QUESTION (30 marks): LO PHONONS BOUND TO A NEUTRAL DONOR

A neutral donor in a polar crystal has the ground state |0⟩ and a finite set of excited states |n⟩ at energies Eₙ above it. The LO phonons have one energy W = ħω_L for all wavevectors.
(A) Derive the kernel that acts on one phonon while the donor is in |0⟩, and its eigenvalues, including the case Eₙ = W. (12)
(B) Derive the same modes from the dielectric function, without phonon operators. (10)
(C) Evaluate the 1s–2p₊ case for a donor model in CdTe, tuned by a magnetic field. (6)
(D) State what each route assumes. (2)

Conventions. The electron has charge −e, ε₀ is the vacuum permittivity, εs and ε∞ are the static and high-frequency relative dielectric constants, and β = 1/ε∞ − 1/εs. Spin is left out. A mode energy is x = ħΩ and its shift is δ = x − W. The crystal volume is 𝒱. A star denotes complex conjugation. Without a field all donor orbitals are chosen real.

PART A. FIRST DERIVATION: THE ONE-PHONON SUBSPACE

A1. Hamiltonian.
With energies counted from the donor ground state,

H = Σₙ Eₙ|n⟩⟨n| + W Σ_q b_q†b_q + Σ_q [M_q e^{iq·r} b_q + M_q* e^{−iq·r} b_q†],
|M_q|² = e²Wβ/(2ε₀𝒱q²).

This is the Fröhlich coupling. Define two amplitudes for the absorption of a phonon q:

Aₙ(q) = M_q⟨n|e^{iq·r}|0⟩ (donor goes up),
Bₙ(q) = M_q⟨0|e^{iq·r}|n⟩ (donor comes down).

A2. Second-order processes.
The unperturbed states |0;q⟩ all have energy W. A phonon q′ is turned into a phonon q in two ways.

(i) q′ is absorbed first. The intermediate state |n; no phonon⟩ has energy Eₙ, so the contribution is Aₙ*(q)Aₙ(q′)/(W − Eₙ).

(ii) q is emitted first. The intermediate state |n; q,q′⟩ has energy Eₙ + 2W, so the denominator is W − Eₙ − 2W = −(W + Eₙ), and the contribution is −Bₙ*(q)Bₙ(q′)/(W + Eₙ).

There are also processes in which some phonon is emitted and reabsorbed while q′ looks on. They give the second-order shift of the state without phonons, which is subtracted because δ is an excitation energy. The kernel is therefore

K_qq′ = Σₙ [Aₙ*(q)Aₙ(q′)/(W − Eₙ) − Bₙ*(q)Bₙ(q′)/(W + Eₙ)].   (1)

The term n = 0 has A₀ = B₀ and E₀ = 0, so its two parts cancel.

A3. No magnetic field.
Real orbitals give Aₙ = Bₙ. Since 1/(W − E) − 1/(W + E) = −2E/(E² − W²),

K_qq′ = −Σₙ Aₙ*(q)Aₙ(q′) · 2Eₙ/(Eₙ² − W²).   (2)

The sign follows from the quadratic form. For any phonon amplitude v_q,

Σ_qq′ v_q* K_qq′ v_q′ = −Σₙ [2Eₙ/(Eₙ² − W²)] |Σ_q Aₙ(q)v_q|².

If every Eₙ exceeds W, this is never positive and no mode lies above W. If every excited level lies below W, the sign is reversed.

A4. Discrete eigenvalues and their symmetry.
Any v_q with Σ_q Aₙ(q)v_q = 0 for all n has δ = 0 and stays at W. With N excited levels, N such conditions exist, so at most N modes are shifted. Put v_q = Σₙ cₙAₙ*(q) for these. Then

δcₙ = −[2Eₙ/(Eₙ² − W²)] Σₙ′ Gₙₙ′cₙ′,  Gₙₙ′ = Σ_q Aₙ(q)Aₙ′*(q).   (3)

For a spherical donor with an s ground state, the expansion of e^{iq·r} in spherical waves makes Aₙ(q) a function of |q| times the spherical harmonic of level n in the direction of q. Hence G vanishes between levels of different l or different real harmonic. The modes are s, p, d, … modes, each (2l + 1)-fold degenerate. With one level per l,

δ_l = −2E_l S_l/(E_l² − W²),  S_l = Σ_q |A_l(q)|².   (4)

For E_l > W and S_l > 0 the mode is split off below W.

A5. Magnetic field along z.
The levels 2p± have ψ₋ = ψ₊* while ψ₀ stays real. Then

B₋(q) = M_q∫ψ₀e^{iq·r}ψ₋ d³r = M_q∫ψ₊*e^{iq·r}ψ₀ d³r = A₊(q).

A phonon that lifts the donor to 2p₊ is thus coupled to 2p₋ in process (ii). With these two levels kept, the phonon of angular momentum m = +1 has

K_qq′ = A₊*(q)A₊(q′)[1/(W − E₊) − 1/(W + E₋)],
δ = S[1/(W − E₊) − 1/(W + E₋)],  S = Σ_q |A₊(q)|².   (5)

For E₊ = E₋ this returns to (4). In a field the two energies differ, and (5) replaces (4).

A6. Resonance.
At E₊ = W the denominator of process (i) vanishes, because |+; no phonon⟩ is degenerate with the one-phonon states. It must be kept as a basis state. Define

|c⟩ = S^(−1/2) Σ_q A₊*(q)|0;q⟩.

Then ⟨+; no phonon|H|c⟩ = √S, and every one-phonon state orthogonal to |c⟩ is uncoupled from |+; no phonon⟩. In first-order degenerate theory the 2 × 2 problem is

(x − W)(x − E₊) = S,
x = (W + E₊)/2 ± √[(W − E₊)²/4 + S].   (6)

At E₊ = W the doublet is W ± √S and its splitting is 2√S. Applied to each real orbital, the same argument gives W ± √S_l without a field.

A7. The strength S in q-space.
Measure lengths in the donor radius a, set U = e²/(4πε₀a), and take

ψ₀ = π^(−1/2)e^{−r},  ψ± = (λ⁵/2π)^(1/2) r sinθ e^{±iφ}e^{−λr},  s = 1 + λ.

With θ_q and φ_q the angles of q, the Fourier integral is

∫ψ₊*e^{iq·r}ψ₀ d³r = i(λ⁵/2π²)^(1/2) · 32πs q sinθ_q e^{−iφ_q}/(q² + s²)³.

The angular integral of sin²θ_q is 8π/3, and ∫₀^∞ q²dq/(q² + s²)⁶ = 7π/(512s⁹). Replacing Σ_q by 𝒱∫d³q/(2π)³ gives

S = (14/3) WβU λ⁵/(1 + λ)⁷.   (7)

PART B. SECOND DERIVATION: SELF-CONSISTENT DIELECTRIC MODES

B1. Response of the lattice.
The lattice is a continuum with one longitudinal oscillator:

1/ε(Ω) = 1/ε∞ − βω_L²/(ω_L² − Ω²).

This equals 1/εs at Ω = 0, tends to 1/ε∞ for large Ω, and has its pole at ω_L, where ε = 0. A charge density whose vacuum potential is Φ therefore creates the ionic potential

Φ_ion = −β[ω_L²/(ω_L² − Ω²)]Φ.   (8)

The frequency-independent part 1/ε∞ is counted in the electron's band energy and is not fed back.

B2. Response of the donor.
Let the ionic potential give the electron the potential energy u(r)e^{−iΩt} + u*(r)e^{iΩt}. The first-order amplitude of level n is

[⟨n|u|0⟩/(x − Eₙ)]e^{−iΩt} − [⟨n|u*|0⟩/(x + Eₙ)]e^{iΩt}.

The part of the number density that varies as e^{−iΩt} is

ν(r) = Σₙ [ψ₀*ψₙ⟨n|u|0⟩/(x − Eₙ) − ψₙ*ψ₀⟨0|u|n⟩/(x + Eₙ)].   (9)

B3. Closing the loop.
The oscillating charge is −eν, and the potential energy is u = −eΦ_ion. Equation (8) gives

(x² − W²)u(r) = W²β (e²/4πε₀)∫ν(r′)/|r − r′| d³r′.   (10)

A mode is a nonzero u that satisfies (9) and (10) together.

B4. No magnetic field.
Write gₙ = ψ₀ψₙ and uₙ = ∫gₙu d³r. The two terms of (9) combine to −gₙuₙ·2Eₙ/(Eₙ² − x²). Projection of (10) on gₙ gives

(x² − W²)uₙ = −W²β Σₙ′ Jₙₙ′[2Eₙ′/(Eₙ′² − x²)]uₙ′,
Jₙₙ′ = (e²/4πε₀)∬gₙ(r)gₙ′(r′)/|r − r′| d³r d³r′.   (11)

The Coulomb interaction is invariant under rotation, so J does not connect different l or different real harmonics. The modes again carry s, p, d, … symmetry. For one level per l,

(x² − W²)(x² − E_l²) = 2W²βJ_lE_l.   (12)

Away from resonance, put x = W + δ and keep first order in J_l. This gives

δ_l = −(WβJ_l/2)·2E_l/(E_l² − W²).

At E_l = W, (12) reads (x² − W²)² = 2W³βJ_l. To leading order x − W = ±√(WβJ_l/2). Both results are those of Part A with

S_l = WβJ_l/2.   (13)

Relation (13) also follows from the definition of S_l, because the Fourier transform of 1/r is 4π/q².

B5. Magnetic field.
Let u vary as e^{iφ} around the field axis. With 2p± kept, the first term of (9) selects 2p₊ and the second selects 2p₋. Since ψ₋ = ψ₊*, both terms contain the same function g = ψ₀ψ₊:

ν = g u₊[1/(x − E₊) − 1/(x + E₋)],  u₊ = ∫g*u d³r.

Projection of (10) on g*, with J = (e²/4πε₀)∬g*(r)g(r′)/|r − r′| d³r d³r′, gives

x² − W² = W²βJ[1/(x − E₊) − 1/(x + E₋)],

or, after clearing the denominators,

(x² − W²)(x − E₊)(x + E₋) = W²βJ(E₊ + E₋).   (14)

For small J away from resonance, δ = (WβJ/2)[1/(W − E₊) − 1/(W + E₋)], which is (5). At E₊ = W, setting x = W + d gives d² = WβJ/2 to leading order, which is the doublet of (6).

B6. The strength J in real space.
For the orbitals of A7, g = (λ⁵/2π²)^(1/2) r sinθ e^{iφ}e^{−sr}. The l = 1 term of the multipole expansion contributes

J = U(λ⁵/2π²)(32π²/9)·2∫₀^∞ r e^{−sr}[∫₀^r t⁴e^{−st}dt]dr.

The double integral with its factor 2 equals 21/(4s⁷), so

J = (28/3)Uλ⁵/(1 + λ)⁷.   (15)

Inserted in (13), this reproduces (7), which was found in q-space.

PART C. DONOR MODEL IN CdTe

C1. Input.
The compiled values for zinc-blende CdTe at 300 K (Rakita 2019) are εs = 10.2, ε∞ = 7.2 and an LO wavenumber of 168 cm⁻¹. Hence W = 20.8 meV and β = 0.0408. The effective mass is an assumed 0.1 electron masses. The donor is hydrogenic with static screening, which gives

a = 5.40 nm,  R_d = e²/(8πε₀εs a) = 13.1 meV.

The results below belong to this model.

C2. Zero field.
Keep 2s, 2p and 3d, one level for each symmetry. With radial functions R and f = R₁₀Rₙₗ in units of a,

J_l = [2U/(2l + 1)]∫₀^∞ r^(1−l)f(r)[∫₀^r t^(2+l)f(t)dt]dr.

The energies are E = 3R_d/4 for 2s and 2p, and E = 8R_d/9 for 3d. All three lie below W, so (4) places the modes above W:

s (2s): E = 9.81 meV, J/U = 0.0219, δ = +145 μeV
p (2p): E = 9.81 meV, J/U = 0.0171, δ = +113 μeV
d (3d): E = 11.6 meV, J/U = 2.47 × 10⁻⁴, δ = +2.18 μeV

C3. Energies in the field.
Let γ = ħω_c/(2R_d), with ω_c = eB/m* and m* the effective mass. In units of R_d the field adds γm + γ²ρ²/4 to the donor Hamiltonian, where ρ is the distance from the field axis in units of a. The 1s orbital is kept in its zero-field form. The exponent λ of 2p± is varied. The expectation values are

E(1s) = −1 + γ²/2,
E(2p±) = λ² − λ + 3γ²/(2λ²) ± γ.

The minimum obeys λ³(2λ − 1) = 3γ². Using this to eliminate the diamagnetic term of 2p₊,

E₊/R_d = 2λ² − 3λ/2 + γ + 1 − γ²/2,  E₋ = E₊ − ħω_c.

C4. Resonance.
Setting E₊ = W gives λ = 0.893, γ = 0.431 and B = 9.75 T. There E₋ = 9.55 meV, and (7) gives √S = 2.63 meV. The leading-order splitting is 2√S = 5.25 meV. The two roots of (14) next to W are separated by 5.32 meV.

C5. Passage through resonance.
The positive roots of (14), with λ recalculated at each field, are:

B = 4 T: E₊ = 13.7 meV, modes at 13.0 and 21.2 meV
B = 9.75 T: E₊ = 20.8 meV, modes at 18.0 and 23.3 meV
B = 14 T: E₊ = 26.2 meV, modes at 19.2 and 27.3 meV

At 4 T the transition lies below W and the mode nearer to W lies above it. Its shift is 0.379 meV from (14) and 0.408 meV from (5). At 14 T the transition lies above W and the mode nearer to W lies below it. Its shift is −1.60 meV from (14) and −1.89 meV from (5).

Answer: the bound phonon lies above W for E₊ < W, forms a doublet with the donor transition at E₊ = W, and lies below W for E₊ > W.

The two coupled modes stay apart at every field shown, although the uncoupled energy E₊ crosses W at B = 9.75 T. Plotted against B are the positive roots of (14) for the CdTe donor model with an effective mass of 0.1 electron masses and λ recalculated at each field, together with E₊ and W. With rising field the lower mode leaves E₊ and bends towards W, while the upper mode leaves W and turns to follow E₊.

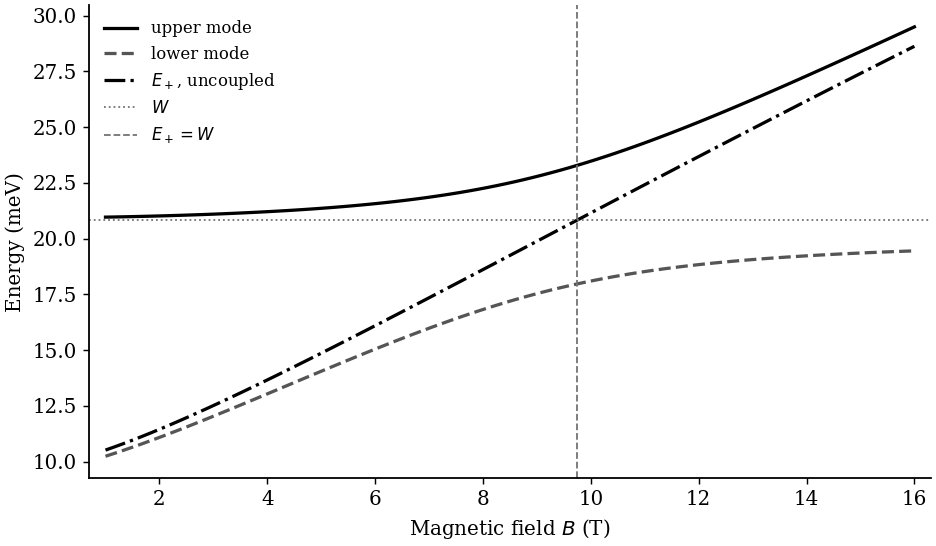

PART D. WHAT EACH ROUTE ASSUMES

Both routes assume a continuum lattice with a single LO energy, linear coupling of the electron to the ionic potential, a finite set of donor levels with given energies, and no damping. The field results keep 2p₊ and 2p₋ as the excited levels.

Route A assumes one phonon above the donor ground state. Its kernel is of second order in the coupling and requires √S to be small compared with |W − E₊|. Its doublet comes from first-order degenerate theory, which keeps the resonant process and drops process (ii).

Route B assumes a small oscillation, so that the donor responds linearly, and a dielectric function with one oscillator. The frequency x is found self-consistently, so (14) contains the shifted mode and the doublet in one equation. The shift (5) and the splitting 2√S follow from it at leading order in J.